# Schmitt trigger thresholds: which way do they move, and how far?

**The question.** A reset-pin conditioner in 180 nm CMOS runs from $V_{DD}=$ 1.8 V. The pin is active low: a rising pin releases reset, a falling pin asserts it. How do the two thresholds respond when one of the following is changed?

- (a) The supply drops to 1.62 V.
- (b) The nMOS feedback transistor is made twice as wide.
- (c) All nMOS threshold voltages rise by 50 mV.
- (d) Body effect raises the threshold voltages of the two nMOS devices whose sources are not grounded.

**The circuit in words.** M1 (source grounded) and M2 (drain at the output) are nMOS devices in series, joined at node X. The pin drives both gates. The nMOS feedback device M3 has its drain at $V_{DD}$, its gate at the output and its source at X. The pMOS side mirrors this: M4 has its source at $V_{DD}$, M5 connects it to the output, and the feedback device M6 runs from their joint Y to ground, with its gate at the output.

**The result.** Take a slowly moving pin and square-law devices, with saturation current $\frac{k}{2}(V_{GS}-V_T)^2$ and no current below threshold. Without body effect,

$$V_H=\frac{V_{DD}+rV_{Tn}}{1+r},\qquad V_L=\frac{p\,(V_{DD}-|V_{Tp}|)}{1+p},$$

$$r=\sqrt{k_1/k_3},\qquad p=\sqrt{k_4/k_6}.$$

The model system has assumed values $V_{Tn}=$ 0.45 V, $|V_{Tp}|=$ 0.45 V, $k_1/k_3=$ 0.64 and $k_4/k_6=$ 0.81. Hence $r=$ 0.80, $p=$ 0.90, $V_H=$ 1.20 V and $V_L=$ 0.639 V.

## Comments on the derivation

**"M1 is saturated." Why?** While the pin rises towards $V_H$, the output is at $V_{DD}$ and M2 is off. M2 is off when $V_{in}-V_X\le V_{Tn}$, which is the same as $V_X\ge V_{in}-V_{Tn}$. That is the saturation condition of M1. Because the two devices share a gate signal and a threshold voltage, saturation follows from M2 being off. M3 is saturated too, since its gate and drain are both at $V_{DD}$.

**"Equate the currents."** With M2 off, M1 and M3 carry the same current. At the edge of conduction of M2, $V_X=V_H-V_{Tn}$, so the overdrive of M3 is $V_{DD}-V_X-V_{Tn}=V_{DD}-V_H$. Therefore

$$k_1(V_H-V_{Tn})^2=k_3(V_{DD}-V_H)^2.$$

Both brackets are positive. The positive root gives $r(V_H-V_{Tn})=V_{DD}-V_H$, and hence $V_H$.

**"Likewise for the falling edge."** Now the output is at 0 and M5 is off. At its edge of conduction $V_Y=V_L+|V_{Tp}|$, so M6 has overdrive $V_L$ and M4 has overdrive $V_{DD}-V_L-|V_{Tp}|$. Equal currents give $p(V_{DD}-|V_{Tp}|-V_L)=V_L$.

**"The trigger switches at $V_H$."** Here "threshold" means the onset of conduction in M2. At that point the transconductance of M2, $k_2(V_{GS}-V_{Tn})$, is zero. Since $V_H<V_{DD}-|V_{Tp}|$, the pMOS pair still ties the output to $V_{DD}$ through a finite conductance. The loop gain through M2 and M3 therefore starts from zero, and the regenerative jump needs a pin voltage beyond $V_H$. The answers below describe the onset.

**A way to read the formulas.** $V_H$ is a weighted mean of $V_{DD}$ and $V_{Tn}$, with weights $1:r$. $V_L$ is a weighted mean of 0 and $V_{DD}-|V_{Tp}|$, with weights $1:p$. Signs and rough sizes can be read from these weights.

## Comments on the response

**(a) Lower supply.** *Reasoning.* M3 loses overdrive, X sits lower, and M2 starts to conduct earlier, so $V_H$ falls. Since $r<1$, $V_{DD}$ has more than half the weight in $V_H$, which must fall by more than half the supply drop. Since $p<1$, $V_L$ falls by less than half of it. The hysteresis $W=V_H-V_L$ shrinks.

*Calculation.* Both formulas are linear in $V_{DD}$:

$$\Delta V_H=\frac{\Delta V_{DD}}{1+r},\qquad \Delta V_L=\frac{p\,\Delta V_{DD}}{1+p},\qquad \Delta W=\frac{1-pr}{(1+r)(1+p)}\,\Delta V_{DD}.$$

The shifts are −100 mV, −85.3 mV and −14.7 mV. The sign of $\Delta W$ depends on sizing: for $pr=1$ the width does not respond to the supply, and for $pr>1$ it grows as the supply drops.

**(b) M3 twice as wide.** *Reasoning.* At fixed length, $k_3$ doubles. A stronger M3 holds X higher, so the pin must rise further and $V_H$ increases. The height of $V_H$ above $V_{Tn}$ is $(V_{DD}-V_{Tn})/(1+r)$. As $r$ falls by a factor $\sqrt2$, this height grows by a factor smaller than $\sqrt2$. $V_L$ stays put: on the falling edge the output is at 0, so M3 is off.

*Calculation.* With $r'=r/\sqrt2$,

$$\Delta V_H=(V_{DD}-V_{Tn})\,\frac{r-r'}{(1+r)(1+r')},$$

which is 112 mV. On a given slow rising ramp, the onset of release comes later.

**(c) Higher nMOS threshold voltages.** *Reasoning.* $V_{Tn}$ has weight $r/(1+r)$, less than half here. $V_H$ rises by less than half of the 50 mV. $V_L$ contains no nMOS parameter and stays.

*Calculation.* $\Delta V_H=r\,\Delta V_{Tn}/(1+r)=$ 22.2 mV.

**(d) Body effect in M2 and M3.** *Reasoning.* It is tempting to treat this as case (c). But M2 and M3 share both source node X and grounded bulk, so with equal doping and oxide their threshold voltages rise by the same $\delta$. M2 now needs X lower by $\delta$ to conduct, and at equal current M3 puts X lower by $\delta$. The first-order effects cancel. One effect remains: X lies $\delta$ below the saturation edge of M1, which enters its triode region and carries less current. $V_H$ therefore rises, in second order.

*Calculation.* Let $u=V_H-V_{Tn}$ and $D=V_{DD}-V_{Tn}$, where $V_{Tn}$ is the threshold voltage of M1. The drain voltage of M1 is $u-\delta$, and its triode current is $\frac{k_1}{2}(u^2-\delta^2)$. The balance becomes

$$r^2(u^2-\delta^2)=(D-u)^2.$$

Expand about $u_0=D/(1+r)$, where $D-u_0=ru_0$. To first order in $\Delta u$,

$$2r^2u_0\,\Delta u-r^2\delta^2=-2ru_0\,\Delta u
\quad\Rightarrow\quad
\Delta V_H\approx\frac{r\,\delta^2}{2(V_{DD}-V_{Tn})}.$$

For an assumed $\delta=$ 100 mV at the onset, this gives 2.96 mV; solving the balance numerically gives 2.96 mV. Inserting $V_{Tn}+\delta$ into the original formula would have predicted 44.4 mV.

The plot below compares that prediction with the solution of the balance as $\delta$ varies, at fixed $V_{DD}=$ 1.8 V, $V_{Tn}=$ 0.45 V for M1 and $k_1/k_3=$ 0.64. The original formula gives a straight line, whereas the shift from body effect in M2 and M3 starts with zero slope and stays far below that line.

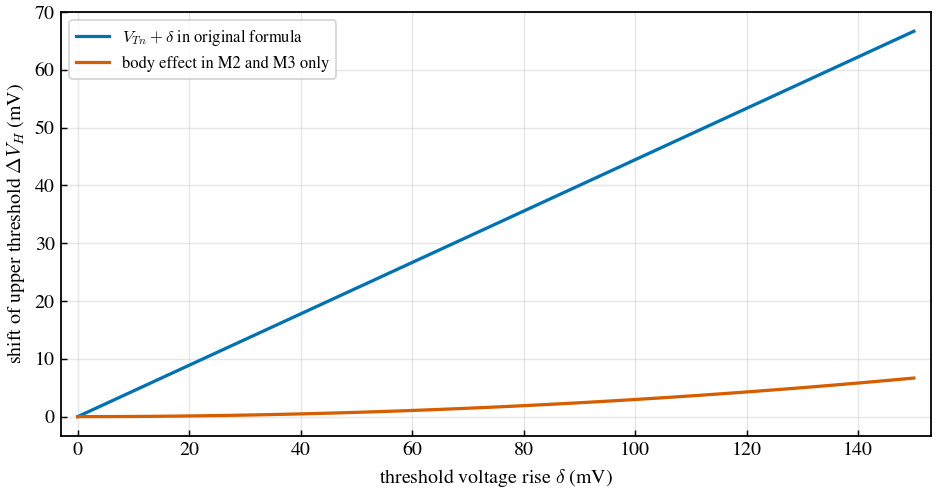

## The answers side by side

| Case | $V_H$ (V) | $V_L$ (V) | $W$ (V) |
|---|---|---|---|
| Starting point | 1.200 | 0.639 | 0.561 |
| (a) Lower supply | 1.100 | 0.554 | 0.546 |
| (b) M3 twice as wide | 1.312 | 0.639 | 0.673 |
| (c) Higher $V_{Tn}$ | 1.222 | 0.639 | 0.583 |
| (d) Body effect in M2, M3 | 1.203 | 0.639 | 0.563 |